# Alignment-to-orientation conversion by a term quadratic in $J_z$

Linearly polarised light prepares a $J=1$ state with an alignment and no orientation: $\langle\mathbf J\rangle=0$. A Hamiltonian $\hbar a J_z^2$ turns part of this alignment into an orientation perpendicular to both the $z$ axis and the light's polarisation. This page derives the conversion and applies it to the bright exciton of an anisotropic quantum dot, where the orientation appears as circularly polarised emission.

## Premises and conventions

- $\mathbf J$ is dimensionless, with $[J_x,J_y]=iJ_z$ and cyclic permutations. Phases follow Condon and Shortley.
- The system stays in a level of fixed $J$. There, an axially symmetric perturbation of rank 2 is proportional to $3J_z^2-J(J+1)$ by the Wigner–Eckart theorem. The constant shifts all states equally and drops out of commutators, so
$$H=\hbar a J_z^2 ,$$
with $a$ a real angular frequency of either sign. The unit vector $\hat{\mathbf z}$ is the direction of the symmetry axis.
- Light with real polarisation vector
$$\mathbf e=\sin\theta\,\hat{\mathbf x}+\cos\theta\,\hat{\mathbf z}$$
excites the $J=1$ level from a $J=0$ state at $t=0$, in a time short compared with $1/|a|$.
- All excited states decay with the same lifetime $\tau$. There is no other relaxation or dephasing.

## State multipoles

Define the operators
$$T_{KQ}=\sum_{M,M'}(-1)^{J-M'}\langle J\,M\,J\,{-M'}|K\,Q\rangle\,|M\rangle\langle M'| .$$
The Clebsch–Gordan coefficient requires $M-M'=Q$. Its orthogonality gives $\mathrm{Tr}(T_{KQ}^\dagger T_{K'Q'})=\delta_{KK'}\delta_{QQ'}$. A density matrix is therefore
$$\rho=\sum_{KQ}\rho_{KQ}T_{KQ},\qquad \rho_{KQ}=\mathrm{Tr}(\rho\,T_{KQ}^\dagger).$$
The components with $K=1$ are the orientation, and those with $K=2$ are the alignment.

## Which multipoles are coupled

The equation of motion is $\dot\rho=-ia[J_z^2,\rho]$. For one term of $T_{KQ}$,
$$[J_z^2,|M\rangle\langle M'|]=(M^2-M'^2)|M\rangle\langle M'|=Q\,(M+M')|M\rangle\langle M'| .$$
Summing over the terms gives
$$[J_z^2,T_{KQ}]=Q\,(J_zT_{KQ}+T_{KQ}J_z).$$

Two consequences follow at once. The component number $Q$ is conserved, and components with $Q=0$ do not change. In particular, no orientation along $z$ can arise from alignment.

To find the coupled ranks, project the equation of motion on $T_{KQ}$:
$$\dot\rho_{KQ}=-ia\sum_{K'}A^{Q}_{KK'}\,\rho_{K'Q},$$
$$A^{Q}_{KK'}=Q\sum_M(2M-Q)\,\langle J\,M\,J\,Q{-}M|K\,Q\rangle\langle J\,M\,J\,Q{-}M|K'\,Q\rangle .$$
Here $M'=M-Q$ was inserted. The two phase factors multiply to $(-1)^{2(J-M')}=1$, because $J-M'$ is an integer.

Now replace the summation index $M$ by $Q-M$. The factor $2M-Q$ changes sign. Each Clebsch–Gordan coefficient has its first two angular momenta exchanged, which multiplies it by $(-1)^{2J-K}$ or $(-1)^{2J-K'}$. Since $4J$ is even,
$$A^{Q}_{KK'}=-(-1)^{K+K'}A^{Q}_{KK'} .$$
Thus $A^Q_{KK'}=0$ when $K+K'$ is even. Furthermore, $J_z$ is a tensor component of rank 1, so its products with $T_{K'Q}$ contain only ranks that differ from $K'$ by at most 1. Together these conditions leave
$$K=K'\pm1 .$$

This rule belongs to the generator $A^Q$. The perturbation coefficients at finite time are
$$G^{Q}(t)=\exp(-iaA^{Q}t),\qquad \rho_{KQ}(t)=\sum_{K'}G^Q_{KK'}(t)\,\rho_{K'Q}(0).$$
Even powers of $A^Q$ connect ranks of equal parity, and odd powers connect ranks of opposite parity. Coefficients from alignment to orientation therefore contain odd powers of $at$ alone, and they change sign with $a$.

## The coefficients for $J=1$

For $J=1$ and $Q=1$, the definition gives
$$T_{11}=-\frac{|1\rangle\langle0|+|0\rangle\langle{-1}|}{\sqrt2},\qquad
T_{21}=\frac{-|1\rangle\langle0|+|0\rangle\langle{-1}|}{\sqrt2}.$$
The commutator with $J_z^2$ multiplies $|1\rangle\langle0|$ by $+1$ and $|0\rangle\langle{-1}|$ by $-1$. Hence
$$[J_z^2,T_{11}]=T_{21},\qquad [J_z^2,T_{21}]=T_{11}.$$

For $Q=-1$, use $T_{K,-1}=-T_{K1}^\dagger$ and $[J_z^2,T^\dagger]=-[J_z^2,T]^\dagger$. Both right-hand sides then acquire a minus sign. For $Q=\pm1$ the coupled equations are
$$\dot\rho_{1Q}=-iaQ\,\rho_{2Q},\qquad \dot\rho_{2Q}=-iaQ\,\rho_{1Q}.$$
Differentiating the first and inserting the second gives $\ddot\rho_{1Q}=-a^2\rho_{1Q}$, because $Q^2=1$. With the initial slope taken from the first equation,
$$\rho_{1Q}(t)=\cos(at)\,\rho_{1Q}(0)-iQ\sin(at)\,\rho_{2Q}(0).$$
The same steps with the ranks exchanged give
$$\rho_{2Q}(t)=\cos(at)\,\rho_{2Q}(0)-iQ\sin(at)\,\rho_{1Q}(0).$$

The components $\rho_{2,\pm2}$ are constant: they involve the pair $M=1$, $M'=-1$, for which $M+M'=0$. The alignment that converts is therefore the part with $Q=\pm1$, and it becomes transverse orientation.

## Linear excitation at angle $\theta$

Introduce the Cartesian states
$$|x\rangle=\frac{|{-1}\rangle-|1\rangle}{\sqrt2},\qquad |y\rangle=\frac{i(|{-1}\rangle+|1\rangle)}{\sqrt2},\qquad |z\rangle=|0\rangle .$$
They transform like the components of a vector. An electric-dipole transition from $J=0$ therefore prepares
$$|\psi(0)\rangle=\sin\theta\,|x\rangle+\cos\theta\,|z\rangle .$$
Its amplitudes in the states $|1\rangle,|0\rangle,|{-1}\rangle$ are $-\sin\theta/\sqrt2$, $\cos\theta$ and $\sin\theta/\sqrt2$.

The expectation values needed are
$$\langle\,|1\rangle\langle0|\,\rangle=-\frac{\sin\theta\cos\theta}{\sqrt2},\qquad
\langle\,|0\rangle\langle{-1}|\,\rangle=\frac{\sin\theta\cos\theta}{\sqrt2}.$$
They cancel in $T_{11}$ and add in $T_{21}$. Since both results are real,
$$\rho_{11}(0)=0,\qquad \rho_{21}(0)=\sin\theta\cos\theta=\tfrac12\sin2\theta .$$
The solution for $Q=1$ becomes
$$\rho_{11}(t)=-\tfrac{i}{2}\sin2\theta\,\sin(at).$$

To convert this into $\langle\mathbf J\rangle$, note that $J_+=J_x+iJ_y=\sqrt2\,(|1\rangle\langle0|+|0\rangle\langle{-1}|)=-2T_{11}$. Because $\rho$ is Hermitian, $\mathrm{Tr}(\rho T_{11})=\rho_{11}^*$. Therefore
$$\langle J_x\rangle+i\langle J_y\rangle=-2\rho_{11}^*(t)=-i\sin2\theta\,\sin(at).$$
Separating real and imaginary parts gives
$$\boxed{\langle J_x\rangle=0,\qquad \langle J_y\rangle=-\sin2\theta\,\sin(at)}$$
for a system that has not yet decayed. Also $\langle J_z\rangle=0$, since $\rho_{10}$ is conserved and the states $|1\rangle$ and $|{-1}\rangle$ start with equal populations.

The direction follows from $\hat{\mathbf z}\times\mathbf e=\sin\theta\,\hat{\mathbf y}$. The orientation lies on the line of $\hat{\mathbf z}\times\mathbf e$. For $0<\theta<\pi/2$ and $a>0$ it first grows antiparallel to this vector.

**Check of the sign.** The Heisenberg equation gives
$$\frac{d}{dt}\langle J_y\rangle=ia\langle[J_z^2,J_y]\rangle=a\langle J_xJ_z+J_zJ_x\rangle .$$
At $t=0$, $J_z|\psi\rangle=i\sin\theta|y\rangle$ and $J_x|\psi\rangle=-i\cos\theta|y\rangle$. The anticommutator then has the mean value $-2\sin\theta\cos\theta=-\sin2\theta$. The initial slope $-a\sin2\theta$ agrees with the boxed result.

## Steady state

Let excitation events occur at a constant mean rate, each starting from the unexcited state. The ages $t$ of the excited systems present at one moment then have the probability density $e^{-t/\tau}/\tau$. The mean orientation per excited system is
$$\overline{\langle J_y\rangle}=-\sin2\theta\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\sin(at).$$
The integral is the imaginary part of
$$\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau+iat}=\frac{1}{1-ia\tau}=\frac{1+ia\tau}{1+a^2\tau^2}.$$
Therefore
$$\boxed{\overline{\langle J_y\rangle}=-\sin2\theta\,\frac{a\tau}{1+a^2\tau^2}}$$

With $u=a\tau$, the derivative of $u/(1+u^2)$ is $(1-u^2)/(1+u^2)^2$. For $u>0$ it is positive below $u=1$ and negative above, so the largest magnitude at fixed $\theta$ is $\tfrac12|\sin2\theta|$, reached at $|a|\tau=1$. For smaller $|a|\tau$ the states decay before much phase has accumulated. For larger $|a|\tau$ positive and negative half-cycles of the sine increasingly cancel.

## Bright excitons in an anisotropic dot

The result applies to a model InGaAs dot under the following identification:

- The $y$ axis is the growth axis. The $z$ and $x$ axes are the in-plane principal axes of the dot.
- The bright doublet consists of two states with linear transition dipoles along $z$ and $x$. They are identified with $|z\rangle$ and $|x\rangle$ of the $J=1$ triplet.
- The $x$-polarised state lies above the $z$-polarised state by the fine-structure splitting $\delta$.

Since $J_z^2|z\rangle=0$ and $J_z^2|x\rangle=|x\rangle$, the doublet Hamiltonian is a constant plus $\delta J_z^2$, so
$$a=\delta/\hbar .$$
The state $|y\rangle$ is neither excited by in-plane polarisation nor coupled by $H$, so its absence from the doublet changes nothing in the derivation. The operator $J_y$ acts within the doublet, with $J_y|z\rangle=i|x\rangle$ and $J_y|x\rangle=-i|z\rangle$. Its eigenvalues $\pm1$ label the circularly polarised exciton states.

**Link to the emitted light.** Write the exciton state as $v_x|x\rangle+v_z|z\rangle$. For emission along $+y$, the triad $(\hat{\mathbf z},\hat{\mathbf x},\hat{\mathbf y})$ is right-handed, and photons with angular momentum $\pm\hbar$ along $y$ have polarisation $\mathbf e_\pm=(\hat{\mathbf z}\pm i\hat{\mathbf x})/\sqrt2$. With equal dipole strengths, the intensities are proportional to
$$I_\pm=\tfrac12|v_z\mp iv_x|^2=\tfrac12\left(|v_z|^2+|v_x|^2\right)\pm\mathrm{Im}(v_z^*v_x).$$
The matrix elements of $J_y$ give $\langle J_y\rangle=2\,\mathrm{Im}(v_z^*v_x)$. For a normalised state,
$$P_c=\frac{I_+-I_-}{I_++I_-}=\langle J_y\rangle .$$
Averaging numerator and denominator over the exciton ages gives the steady-state value $\overline{P_c}=\overline{\langle J_y\rangle}$.

## Numerical illustration

Take a model dot with an assumed splitting $\delta$ = 0.002 meV and an assumed lifetime $\tau$ = 1 ns. The exciting light is polarised at $\theta$ = 30° to the $z$ axis. Each event prepares the coherent superposition used above.

| Quantity | Formula | Value |
|---|---|---|
| Precession frequency | $a=\delta/\hbar$ | 3.04 ns⁻¹ |
| Phase accumulated in one lifetime | $a\tau$ | 3.04 |
| First extremum of $P_c$ after a short pulse | $t=\pi/(2a)$ | 0.517 ns |
| Value of $P_c$ at that time | $-\sin2\theta$ | −0.866 |
| Steady-state polarisation | $-\sin2\theta\;a\tau/(1+a^2\tau^2)$ | −0.257 |
| Steady-state share of $I_+$ in the emission | $(1+\overline{P_c})/2$ | 0.371 |

The negative sign means that photons with angular momentum $-\hbar$ along $+y$ dominate the emission in that direction, although the excitation carries no circular polarisation.

The splitting that would maximise the steady-state conversion at this lifetime is $\hbar/\tau$ = 6.58 × 10⁻⁴ meV. The assumed splitting is larger, so the model dot lies on the side where averaging over the precession reduces the signal. At the optimum splitting and the same angle, the magnitude of $\overline{P_c}$ would be 0.433.

The steady-state polarisation drops steeply to its most negative value at $\delta=\hbar/\tau$, then returns slowly towards zero, and the assumed splitting lies on this slow return. The curve shows $\overline{P_c}$ against $\delta$ at fixed $\tau$ = 1 ns and $\theta$ = 30°.

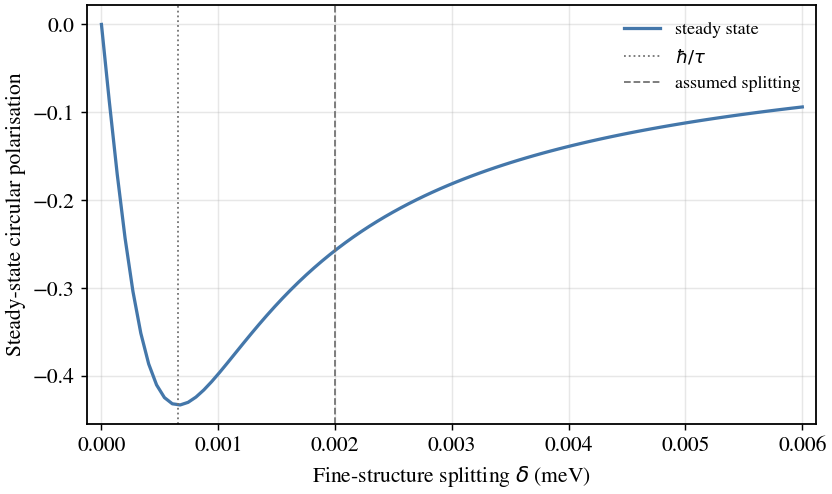

